Dear colleague,

The current density you read at the sharp corner of a bump entrance depends on your element size through a power law, and the angle of the corner together with the conditions on its two faces fixes the power. With $a$ the angle measured inside the conductor and $r$ the distance from the corner, I derive below
\begin{equation}
|\mathbf J|\propto r^{\pi/a-1}\ \text{(both faces insulating)},\qquad
|\mathbf J|\propto r^{\pi/(2a)-1}\ \text{(one insulating, one equipotential)},
\label{eq:claim}
\end{equation}
and then what these laws do to a reading when the mesh is refined.

\textbf{Premises.} The current is steady and the conductivity $\sigma$ is uniform and isotropic. The edge is straight, perfectly sharp, and long enough that the potential $\phi$ does not vary along it. In a cross-section the conductor fills the sector $0<r<R$, $0<\theta<a$, with $0<a\le 2\pi$ and flat faces at $\theta=0$ and $\theta=a$. Away from the corner $\phi$ is twice continuously differentiable up to the faces. The Joule power per unit length of edge in the sector is finite. Currents below are also per unit length of edge.

Ohm's law is $\mathbf J=-\sigma\nabla\phi$, and charge conservation in the steady state is $\nabla\cdot\mathbf J=0$. With uniform $\sigma$ they combine into Laplace's equation,
\begin{equation}
\frac{\partial^2\phi}{\partial r^2}+\frac1r\frac{\partial\phi}{\partial r}+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .
\label{eq:laplace}
\end{equation}

\textbf{Two insulating faces.} No current crosses either face, so $\partial\phi/\partial\theta=0$ at $\theta=0$ and $\theta=a$. The cosines $\cos(n\lambda\theta)$ with
\begin{equation}
\lambda=\frac{\pi}{a},\qquad n=0,1,2,\dots
\label{eq:lambda}
\end{equation}
satisfy the same conditions and form a complete set on $0\le\theta\le a$. I therefore expand $\phi$ in them, with coefficients
\begin{equation}
f_0(r)=\frac1a\int_0^a\phi\,d\theta,\qquad
f_n(r)=\frac2a\int_0^a\phi\cos(n\lambda\theta)\,d\theta\quad(n\ge1).
\label{eq:coef}
\end{equation}

To find how $f_n$ depends on $r$, multiply Eq.~(\ref{eq:laplace}) by $\cos(n\lambda\theta)$ and integrate over $\theta$. Two integrations by parts give
\begin{equation}
\int_0^a\frac{\partial^2\phi}{\partial\theta^2}\cos(n\lambda\theta)\,d\theta
=-(n\lambda)^2\int_0^a\phi\cos(n\lambda\theta)\,d\theta .
\label{eq:parts}
\end{equation}
The first boundary term vanishes because $\partial\phi/\partial\theta=0$ on the faces, the second because $\sin(n\lambda\theta)=0$ there. Hence
\begin{equation}
r^2f_n''+rf_n'-(n\lambda)^2f_n=0 .
\label{eq:euler}
\end{equation}
Trying $f_n=r^s$ gives $s^2=(n\lambda)^2$. The general solutions are
\begin{equation}
f_0=A_0+D\ln r,\qquad f_n=A_nr^{n\lambda}+C_nr^{-n\lambda}\quad(n\ge1).
\label{eq:general}
\end{equation}

The finite Joule power removes $D$ and every $C_n$. The power contains $\sigma\int(\partial\phi/\partial r)^2\,r\,dr\,d\theta$, and by Parseval's theorem each coefficient contributes separately to the angular integral. The logarithm contributes
\begin{equation}
\sigma a D^2\int_\varepsilon^{R_1}\frac{dr}{r}=\sigma aD^2\ln\frac{R_1}{\varepsilon},
\end{equation}
where $R_1<R$ is a fixed radius. This diverges as $\varepsilon\to0$ unless $D=0$. For $n\ge1$, put $\nu=n\lambda$. The square of the $C_n$ term contributes
\begin{equation}
\frac{\sigma a}{2}\,C_n^2\nu^2\int_\varepsilon^{R_1}r^{-2\nu-1}dr
=\frac{\sigma a}{4}\,C_n^2\,\nu\left(\varepsilon^{-2\nu}-R_1^{-2\nu}\right).
\label{eq:power}
\end{equation}
The cross term between $A_n$ and $C_n$ grows as $\ln(1/\varepsilon)$, which is slower than $\varepsilon^{-2\nu}$ and cannot cancel it. So $C_n=0$, and
\begin{equation}
\phi=A_0+\sum_{n=1}^{\infty}A_nr^{n\lambda}\cos(n\lambda\theta).
\label{eq:series}
\end{equation}

\textbf{The leading term.} The term $n=1$ alone has the current components
\begin{equation}
J_r=-\sigma\lambda A_1r^{\lambda-1}\cos(\lambda\theta),\qquad
J_\theta=\sigma\lambda A_1r^{\lambda-1}\sin(\lambda\theta).
\label{eq:components}
\end{equation}
Squaring and adding removes the angle, since $\cos^2+\sin^2=1$. The magnitude is $\sigma\lambda|A_1|r^{\lambda-1}$ in every direction from the corner.

It remains to show that the other terms do not spoil this. Let $M$ be the largest value of $|\phi|$ on the arc $r=R_1$. Equation~(\ref{eq:coef}) gives $|A_n|R_1^{n\lambda}\le2M$. With $q=(r/R_1)^\lambda<1$, the terms $n\ge2$ together have a current density of at most
\begin{equation}
\frac{2M\sigma\lambda}{r}\sum_{n=2}^{\infty}nq^n
=\frac{2M\sigma\lambda}{r}\,\frac{q^2(2-q)}{(1-q)^2}.
\label{eq:remainder}
\end{equation}
As $r\to0$ this bound falls relative to the leading magnitude as $r^{2\lambda-1}/r^{\lambda-1}=r^\lambda$. Therefore, if $A_1\ne0$,
\begin{equation}
|\mathbf J|=\sigma\lambda|A_1|\,r^{\lambda-1}\left[1+O(r^{\lambda})\right],\qquad \lambda=\frac{\pi}{a}.
\label{eq:ins}
\end{equation}
This is the first law. The exponent comes from the corner, while $A_1$ comes from the potential on the arc and so carries the influence of the rest of the circuit. If a symmetry makes $A_1$ vanish, the first nonzero term of Eq.~(\ref{eq:series}) takes over with its own exponent $n\lambda-1$.

\textbf{One equipotential face.} Now let the face $\theta=0$ be held at $\phi=\phi_0$ and keep $\theta=a$ insulating. I write $\psi=\phi-\phi_0$, which vanishes at $\theta=0$ and has $\partial\psi/\partial\theta=0$ at $\theta=a$. The complete set with these properties is $\sin(\mu_n\theta)$, where
\begin{equation}
\mu_n=(2n+1)\kappa,\qquad \kappa=\frac{\pi}{2a},\qquad n=0,1,2,\dots
\label{eq:kappa}
\end{equation}
because $\cos(\mu_na)=\cos[(2n+1)\pi/2]=0$. With $g_n=(2/a)\int_0^a\psi\sin(\mu_n\theta)\,d\theta$, two integrations by parts give
\begin{equation}
\int_0^a\frac{\partial^2\psi}{\partial\theta^2}\sin(\mu_n\theta)\,d\theta
=-\mu_n^2\int_0^a\psi\sin(\mu_n\theta)\,d\theta .
\label{eq:parts2}
\end{equation}
At $\theta=0$ the boundary terms vanish because both $\sin(\mu_n\theta)$ and $\psi$ do. At $\theta=a$ they vanish because both $\partial\psi/\partial\theta$ and $\cos(\mu_n\theta)$ do.

Each $g_n$ thus obeys Eq.~(\ref{eq:euler}) with $n\lambda$ replaced by $\mu_n$. Every $\mu_n$ is positive, so no logarithm appears, and the power argument of Eq.~(\ref{eq:power}) removes the negative powers as before. The result is
\begin{equation}
\phi=\phi_0+\sum_{n=0}^{\infty}B_nr^{\mu_n}\sin(\mu_n\theta).
\label{eq:series2}
\end{equation}
The first term again has a current magnitude independent of angle. The next power of $r$ in $|\mathbf J|$ is $3\kappa-1$, and the same geometric bound on the coefficients controls the whole remainder. If $B_0\ne0$,
\begin{equation}
|\mathbf J|=\sigma\kappa|B_0|\,r^{\kappa-1}\left[1+O(r^{2\kappa})\right],\qquad \kappa=\frac{\pi}{2a}.
\label{eq:mix}
\end{equation}

You can see where the factor 2 comes from by treating the equipotential face as a mirror. Continue $\psi$ as an odd function of $\theta$ to $-a<\theta<0$. The extended sector has opening $2a$ and two insulating outer faces, and replacing $a$ by $2a$ in Eq.~(\ref{eq:lambda}) turns $\lambda$ into $\kappa$.

\textbf{Which corners crowd the current.} The density diverges at the corner when its exponent is negative. Between insulating faces this requires $a>\pi$, and with one equipotential face it requires $a>\pi/2$. Two models of a bump entrance give the cases you need.

In model A, a trace turns down into the bump through an opening in the passivation, and trace and bump have the same conductivity. At the rim of the opening the insulator fills a right angle, so the conductor fills $270^\circ$, or $a=3\pi/2$, between insulating faces. Equation~(\ref{eq:ins}) gives $\lambda=2/3$ and
\begin{equation}
|\mathbf J|\propto r^{-1/3}.
\label{eq:A}
\end{equation}

In model B, the conductor has a flat surface. An equipotential pad covers it on one side of the contact edge and an insulator covers it on the other. The angle is $180^\circ$, or $a=\pi$, with one equipotential face. Equation~(\ref{eq:mix}) gives $\kappa=1/2$ and
\begin{equation}
|\mathbf J|\propto r^{-1/2}.
\label{eq:B}
\end{equation}

\textbf{What a corner element reports.} Take a linear triangle with one node at the corner and two nodes at distance $h$ from it, at $\theta=0$ and $\theta=\beta$, where $0<\beta<\pi$ and $\beta\le a$. I set its nodal potentials equal to those of the leading term, which isolates the effect of element size from errors in the nodal values.

A linear triangle has a constant gradient $\mathbf g$. With $x$ along the face $\theta=0$, the potential differences from the corner node in the insulated case require
\begin{equation}
h\,g_x=A_1h^\lambda,\qquad
h\,(g_x\cos\beta+g_y\sin\beta)=A_1h^\lambda\cos(\lambda\beta).
\label{eq:nodes}
\end{equation}
Solving these two equations gives
\begin{equation}
\mathbf g=A_1h^{\lambda-1}\mathbf G,\qquad
\mathbf G=\left(1,\ \frac{\cos(\lambda\beta)-\cos\beta}{\sin\beta}\right).
\label{eq:G}
\end{equation}
The vector $\mathbf G$ depends on the shape of the element and not on its size. The reported density $J_h=\sigma|\mathbf g|$ therefore scales as $h^{\lambda-1}$.

With one equipotential face the node at $\theta=0$ has the same potential as the corner, so $g_x=0$. The other node gives
\begin{equation}
\mathbf g=B_0h^{\kappa-1}\mathbf G,\qquad
\mathbf G=\left(0,\ \frac{\sin(\kappa\beta)}{\sin\beta}\right).
\label{eq:G2}
\end{equation}
Let $p$ stand for $\lambda$ or $\kappa$ as the case requires. Refining from $h_1$ to $h_2$ with elements of the same shape multiplies the reading by
\begin{equation}
\frac{J_{h_2}}{J_{h_1}}=\left(\frac{h_1}{h_2}\right)^{1-p}.
\label{eq:ratio}
\end{equation}
For $p<1$ the reading grows without bound as $h_2\to0$. A peak value at such a corner has no mesh-converged limit.

\textbf{A quantity that does converge.} Average the current density over a fixed physical length $\ell$ instead. In the insulated case, use the segment of the bisector $\theta=a/2$ that starts at the corner. There $\sin(\lambda\theta)=1$, and Eq.~(\ref{eq:components}) gives the mean crossing density
\begin{equation}
\bar J(\ell)=\frac1\ell\int_0^\ell\sigma\lambda|A_1|r^{\lambda-1}dr=\sigma|A_1|\ell^{\lambda-1}.
\label{eq:mean}
\end{equation}
The integral is finite because $\lambda>0$. In the other case, use the strip of the equipotential face within $\ell$ of the edge. The normal density there is $\sigma\kappa|B_0|r^{\kappa-1}$, and its mean is $\sigma|B_0|\ell^{\kappa-1}$. Expressed through the reading of a corner element, both results become
\begin{equation}
\bar J(\ell)=\frac{J_h}{|\mathbf G|}\left(\frac{h}{\ell}\right)^{1-p}.
\label{eq:recover}
\end{equation}
The growth of $J_h$ on refinement cancels the factor $h^{1-p}$, so $\bar J(\ell)$ does not depend on the mesh.

\textbf{Your microbump corner.} You refine from $h_1=5$~$\mu$m to $h_2=0.1$~$\mu$m. I assume that the coarse mesh reads $0.2$~mA/$\mu$m$^2$ in both models, that the leading term holds out to $h_1$, and that $\beta=\pi/2$. Equation~(\ref{eq:ratio}) then gives
\begin{equation}
\text{A: }\left(\frac{h_1}{h_2}\right)^{1/3}=3.68,\qquad
\text{B: }\left(\frac{h_1}{h_2}\right)^{1/2}=7.07.
\end{equation}
The fine mesh reads $0.737$~mA/$\mu$m$^2$ in model A and $1.41$~mA/$\mu$m$^2$ in model B, although neither the conductor nor its current has changed.

If you put these readings into Black's law at fixed temperature, with lifetime proportional to $J^{-m}$ and an assumed $m=2$, refinement divides the predicted lifetime by $13.6$ in model A and by $50$ in model B.

For the average, choose $\ell=1$~$\mu$m. Equations~(\ref{eq:G}) and~(\ref{eq:G2}) give $|\mathbf G|=\sqrt5/2$ in model A and $1/\sqrt2$ in model B. From Eq.~(\ref{eq:recover}), the coarse and fine readings of model A give $0.306$ and $0.306$~mA/$\mu$m$^2$. Those of model B give $0.632$ and $0.632$~mA/$\mu$m$^2$. In each model the two meshes agree on the average, so $\bar J(\ell)$, quoted together with its $\ell$, is the number to compare between your runs.

The current density, both as read by the corner element ($J_h$) and as averaged over $\ell=1$~$\mu$m ($\bar J$), is plotted against the element size $h$ on logarithmic axes, with $\beta=\pi/2$ and the reading at $h=5$~$\mu$m fixed at $0.2$~mA/$\mu$m$^2$ in both models. As $h$ shrinks, the readings climb along straight lines, more steeply in model B, while the two averages stay level.

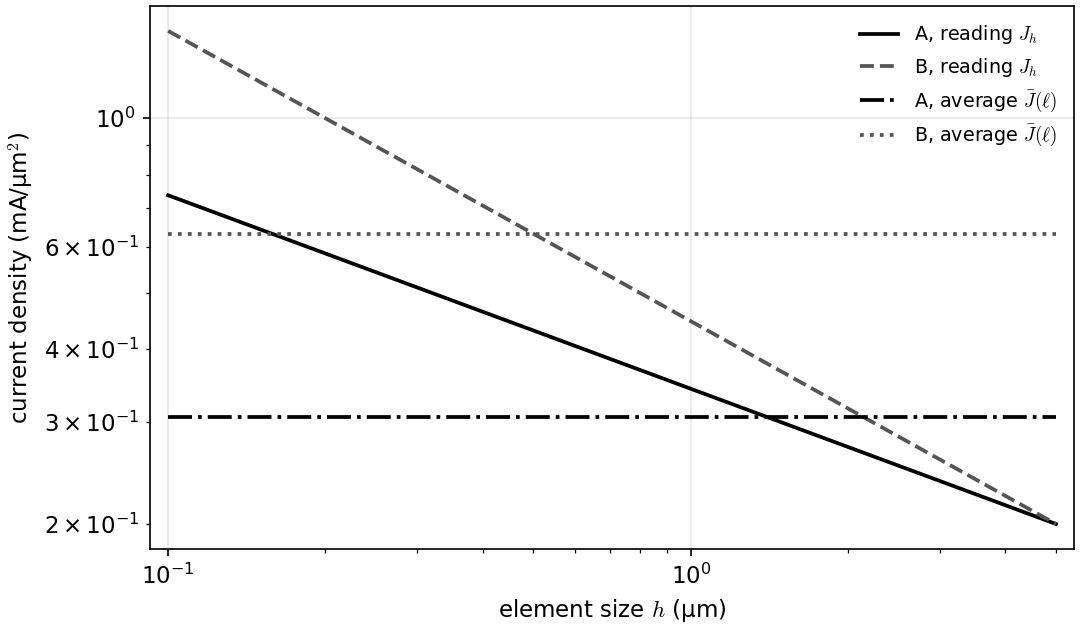

